# Lattice-expansion shift of a band gap: limits and scaling

## Statement

A cubic crystal of $N$ atoms at zero external pressure has the static energy $E_{st}=E_0+B(V-V_0)^2/(2V_0)$. Its phonon frequencies $\omega_{q\nu}>0$ depend on volume, with $\gamma_{q\nu}=-d\ln\omega_{q\nu}/d\ln V$. The gap $E_g$ is linear in $V$, and $dE_g/dP$ is taken along the static curve at $V_0$. Shifts are counted from the static lattice and contain the volume effect alone, without the electron-phonon shift at fixed volume.

To first order in $\Delta V/V_0$,

$$\frac{\Delta V}{V_0}=\frac{1}{BV_0}\sum_{q\nu}\gamma_{q\nu}\hbar\omega_{q\nu}\left(n_{q\nu}+\tfrac12\right),\qquad \Delta E_g=-B\,\frac{dE_g}{dP}\,\frac{\Delta V}{V_0},$$

where $n_{q\nu}=1/(e^{\hbar\omega_{q\nu}/kT}-1)$. In the Debye-Grüneisen model all $3N$ modes share one $\gamma$, and with $t=T/\Theta$

$$\Delta E_g=-\frac{dE_g}{dP}\,\gamma\,\frac{Nk\Theta}{V_0}\,f(t),\qquad f(t)=\frac92\int_0^1 w^3\coth\frac{w}{2t}\,dw .$$

Since $f(0)=9/8$, the zero-point shift is $-(dE_g/dP)\,9\gamma k\Theta N/(8V_0)$. For $\gamma>0$ and $dE_g/dP>0$ the gap shrinks.

## Dimensional analysis

The shift depends on $dE_g/dP$ (a volume), $N/V_0$, $k\Theta$, $kT$, $B$ and $\gamma$. Energy and length are the independent dimensions, so

$$\frac{\Delta E_g}{k\Theta}=\Phi\left(\frac{N}{V_0}\frac{dE_g}{dP},\;t,\;\gamma,\;\frac{Nk\Theta}{BV_0}\right).$$

At first order the last group drops out: at fixed $dE_g/dP$ the shift does not depend on $B$. At fixed $dE_g/d\ln V=-B\,dE_g/dP$ it scales as $1/B$.

## Regimes

**Temperature.**

| Regime | $f(t)$ |
|---|---|
| $t\ll1$ | $\frac98+\frac{3\pi^4}{5}t^4-9t(1+3t+6t^2+6t^3)e^{-1/t}+\dots$ |
| $t\gg1$ | $3t+\frac{3}{20t}-\frac{1}{560t^3}+\dots$ |

The leading terms meet at $t=3/8$, where $f$ is 1.33 times their common value. The thermal part equals the zero-point part where $f=9/4$, at $t\approx$ 0.678. The high-temperature series has no constant term, so its straight line extrapolates to zero shift at $T=0$. The true shift there differs from this extrapolation by the full zero-point shift.

The full $f(t)$ stays above both of its leading terms, $9/8$ and $3t$, and approaches the first on cooling and the second on heating. It is plotted against $t=T/\Theta$ for the Debye-Grüneisen model, where no other parameter enters $f$. The vertical line marks $t=3/8$, where the leading terms meet.

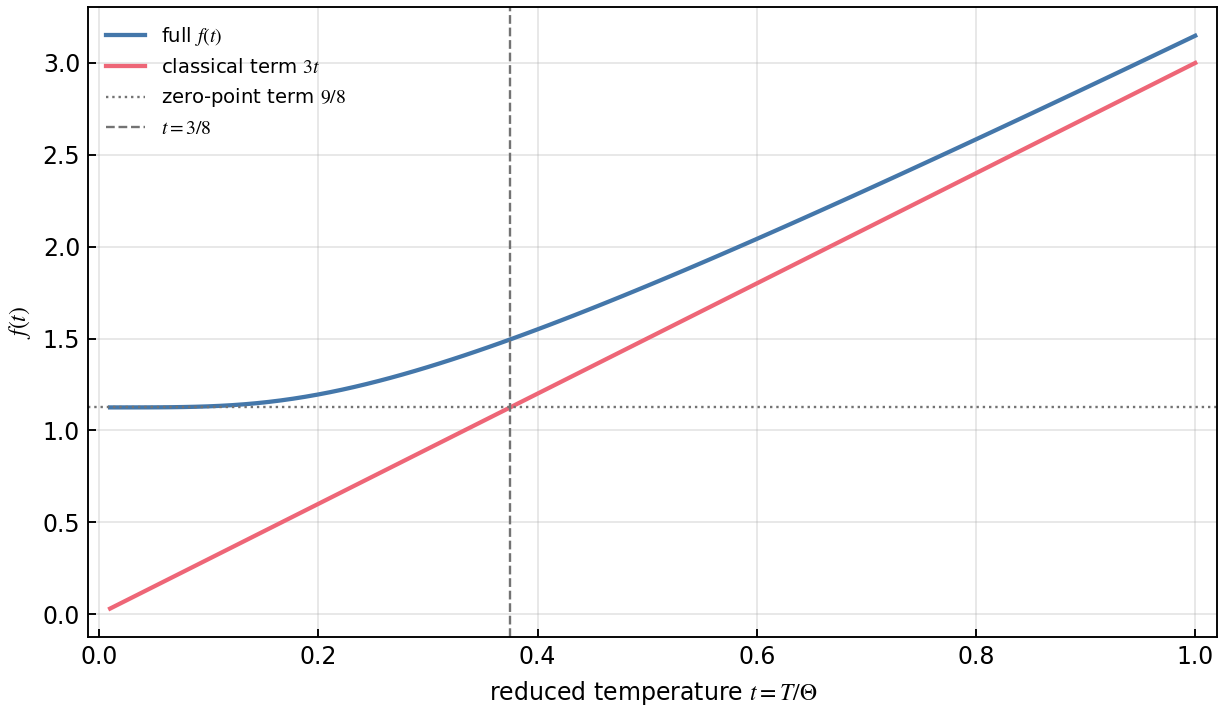

**Debye temperature and mass.** At fixed $T$, the shift is linear in $\Theta$ for $\Theta\gg T$ and independent of $\Theta$ for $\Theta\ll T$, with a leading relative correction $\Theta^2/(20T^2)$. If all masses are scaled by $M$ at fixed force constants, $\Theta\propto M^{-1/2}$. The zero-point shift then scales as $M^{-1/2}$, while the leading mass-dependent term at high temperature scales as $M^{-1}$.

**Stiffness.** Let $y=\Delta V/V_0$, let $y_0$ be its first-order value, and let $\gamma>0$ be independent of volume. Keeping the quadratic static energy for every $y$ gives

$$y(1+y)^p=y_0,\qquad p=\gamma+1\ (T=0),\qquad p=1\ (\text{classical limit}).$$

Hence $y=y_0-py_0^2+\dots$ for $y_0\ll1$ and $y=y_0^{1/(p+1)}-p/(p+1)+\dots$ for $y_0\gg1$. The leading terms cross at $y_0=1$, where $B$ equals the first-order vibrational pressure.

**Grüneisen parameter.** At $T=0$ put $\epsilon=9Nk\Theta/(8BV_0)$. For small $\gamma$, $y=\gamma\epsilon[1-(\gamma+1)\gamma\epsilon+\dots]$. For large $\gamma$ at fixed $s=\gamma^2\epsilon$, with $W$ the Lambert function of $s$,

$$y=\frac{W}{\gamma}\left[1-\frac{W(1-W/2)}{\gamma(1+W)}+\dots\right].$$

The crossover scale $s=1$ is $\gamma=\epsilon^{-1/2}$.

**Pressure coefficient.** $\Delta E_g$ is proportional to $dE_g/dP$ at every size of this coefficient, because $E_g$ is linear in $V$.

## Numbers for a diamond-like model

Compiled values for diamond are $C_{11}=$ 1079 GPa and $C_{12}=$ 124 GPa (300 K, Ioffe Institute) and $\Theta=$ 2250 K (Råsander 2015). The cubic relation $B=(C_{11}+2C_{12})/3$ gives 442 GPa, which the model uses as its static modulus. Assumed parameters are a volume per atom $V_0/N=$ 5.7 Å³, $\gamma=$ 1 and $dE_g/dP=$ 6 meV/GPa.

| $T$ (K) | $f$ | $\Delta V/V_0$ (%) | $\Delta E_g$ (meV) | thermal part (meV) |
|---|---|---|---|---|
| 0 | 9/8 | 1.39 | −36.8 | 0 |
| 300 | 1.14 | 1.41 | −37.4 | −0.571 |
| 1000 | 1.65 | 2.04 | −54.0 | −17.2 |
| 2000 | 2.83 | 3.49 | −92.6 | −55.8 |

The asymptotes meet at 844 K, and the thermal part reaches the zero-point part at 1530 K. The high-temperature slope of the gap is −0.0436 meV/K. The next order in $y_0$ reduces the size of the zero-point shift by 2.77 %. The stiffness crossover at $T=0$ lies at $B=$ 6.13 GPa, and the crossover scale in $\gamma$ is 8.49.

The $t^4$ term gives a linear expansion coefficient $\alpha_L=\frac{\gamma kN}{3BV_0}\frac{12\pi^4}{5}t^3$, which is 0.300 ppm/K at 200 K. Matching the compiled 0.4 ppm/K for diamond at this temperature (Kaye and Laby Online) requires $\gamma=$ 1.3 in this model. The first-order zero-point shift then becomes −49 meV.

## Proofs

**First-order result.** The vibrational free energy is

$$F_{vib}=\sum_{q\nu}\left[\tfrac12\hbar\omega_{q\nu}+kT\ln\left(1-e^{-\hbar\omega_{q\nu}/kT}\right)\right].$$

Differentiation at fixed $T$ gives

$$\frac{\partial F_{vib}}{\partial V}=-\frac1V\sum_{q\nu}\gamma_{q\nu}\hbar\omega_{q\nu}\left(n_{q\nu}+\tfrac12\right).$$

Setting $B(V-V_0)/V_0+\partial F_{vib}/\partial V=0$ and evaluating the second term at $V_0$ gives $\Delta V/V_0$. On the static curve $P=-B(V-V_0)/V_0$, so $dE_g/d\ln V=-B\,dE_g/dP$ at $V_0$, which gives $\Delta E_g$.

**Debye function.** With $w=\hbar\omega/k\Theta$, the $3N$ modes have density $9Nw^2$ on $0<w<1$. Each has energy $\frac12k\Theta w\coth(w/2t)$, and integration gives $Nk\Theta f(t)$.

**Low temperature.** Writing $\coth(w/2t)=1+2/(e^{w/t}-1)$ and $u=w/t$,

$$f=\frac98+9t^4\int_0^{1/t}\frac{u^3}{e^u-1}\,du .$$

The integral extended to infinity is $\pi^4/15$. In the tail beyond $1/t$, the leading part of the integrand is $u^3e^{-u}$, and its integral yields the exponential correction.

**High temperature.** For $w/t<2\pi$,

$$\frac w2\coth\frac{w}{2t}=t+\frac{w^2}{12t}-\frac{w^4}{720t^3}+\dots$$

Multiplication by $9w^2$ and integration over $0<w<1$ gives the series. Equating its first three terms to $9/4$ gives the stated crossover.

**Finite expansion.** Constant $\gamma$ means $\omega\propto(1+y)^{-\gamma}$. The stationarity condition is $By=\gamma U_{vib}/[V_0(1+y)]$, where $U_{vib}$ is the vibrational energy. At $T=0$, $U_{vib}\propto(1+y)^{-\gamma}$; in the classical limit, $U_{vib}=3NkT$. These give the two values of $p$. Expanding $y(1+y)^p$ about $y=0$ and inverting gives the small-$y_0$ form. For large $y$, the $(p+1)$th root of the equation is $y+p/(p+1)+\dots=y_0^{1/(p+1)}$.

**Large $\gamma$.** With $z=\gamma y$, the condition at $T=0$ is $z(1+z/\gamma)^{\gamma+1}=s$. Expansion in $1/\gamma$ gives $ze^z[1+(z-z^2/2)/\gamma+\dots]=s$. The leading solution is $z=W$, and linearising about it gives the stated correction.